A thick infrared mirror has to reflect light at both 35 and 80 meV, at normal incidence from vacuum. You can choose the stiffness $k$ that holds the positive and negative ions of the crystal in place, measured at zero average electric field. The starting point is magnesium oxide, described by rough typical values and a model with one undamped lattice vibration. The ionic masses, cell volume, effective charge and electronic permittivity stay as they are, so the softened crystals are hypothetical. The transverse vibration has the frequency $\omega_T\propto\sqrt{k}$. Total reflection occurs where the permittivity $\varepsilon$ is negative, between $\omega_T$ and the longitudinal frequency $\omega_L$.

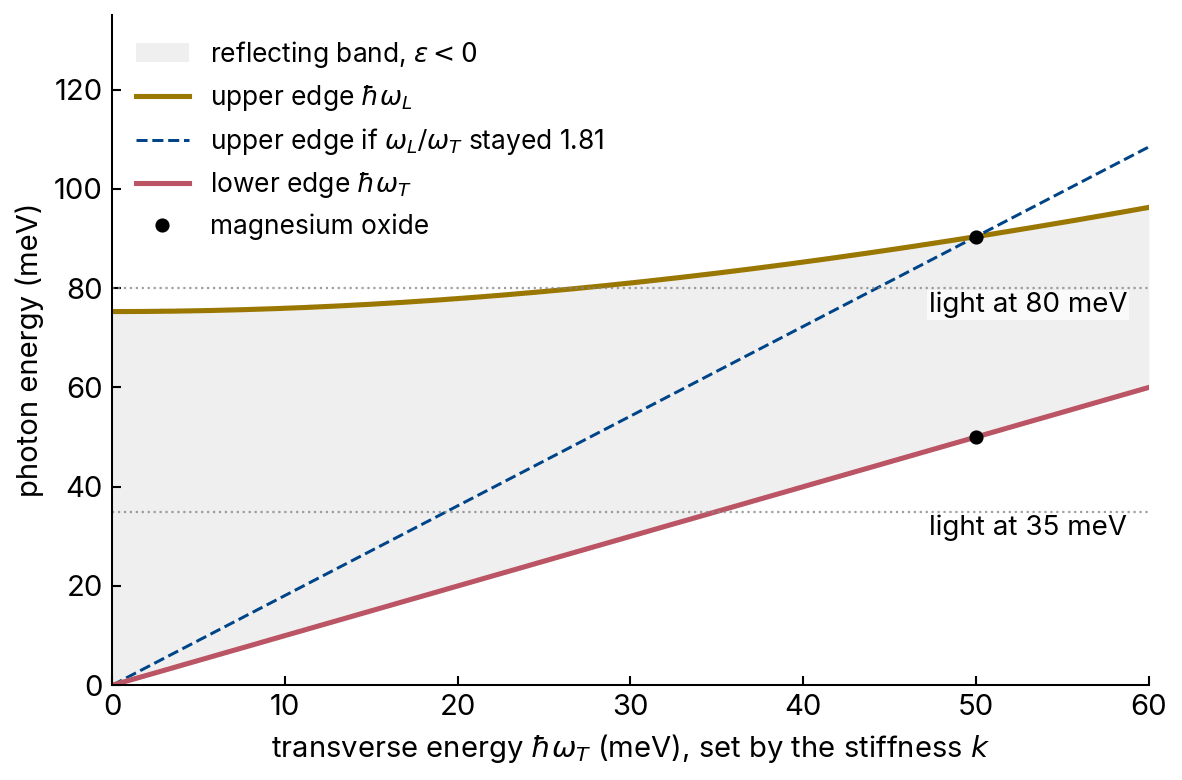

**Which stiffness, relative to magnesium oxide, makes the mirror work at both energies?**

A. 10 %

B. 40 %

C. 64 %

D. None: no single stiffness covers both energies

**Answer: B.**

Follow the two dotted lines from left to right. The upper one enters the grey band where it meets the olive curve; the lower one leaves the band where it meets the salmon line. Any transverse energy between these two crossings serves both wavelengths. Option B gives

$$
\hbar\omega_T=50\ \text{meV}\times\sqrt{0.40}\approx 32\ \text{meV},
$$

which lies inside that window.

**Why A fails.** The transverse energy drops to about 16 meV. The grey band is taller there than at B, but its top has sunk below 80 meV. Softening lowers both edges, the bottom much faster than the top, so the widest band is not the one that covers both targets.

**Why C fails.** Here $\sqrt{0.64}=0.8$, so the transverse energy is 40 meV and the 35 meV light falls below the band. Scaling the energy in proportion to $k$ would give 32 meV and a false pass: the horizontal axis shows an energy, which follows the square root of the stiffness.

**Why D fails.** It would be right if the blue dashed line were the upper edge. The 80 meV light would then need a transverse energy above about 44 meV, while the 35 meV light needs one below 35 meV. But the ratio 1.81 belongs to magnesium oxide at its own stiffness. In a longitudinal vibration, polarization charge builds up and its field adds a restoring force that does not depend on $k$. This force holds the olive curve up as the crystal softens.

The static permittivity records the same change. Its ionic part, 6.8 in magnesium oxide, grows as $1/k$ and reaches 17 at B. With the electronic part of 3.0, the total is 20, and $\omega_L/\omega_T=\sqrt{20/3.0}\approx2.6$. The mirror for both energies therefore comes with about twice the static permittivity of magnesium oxide.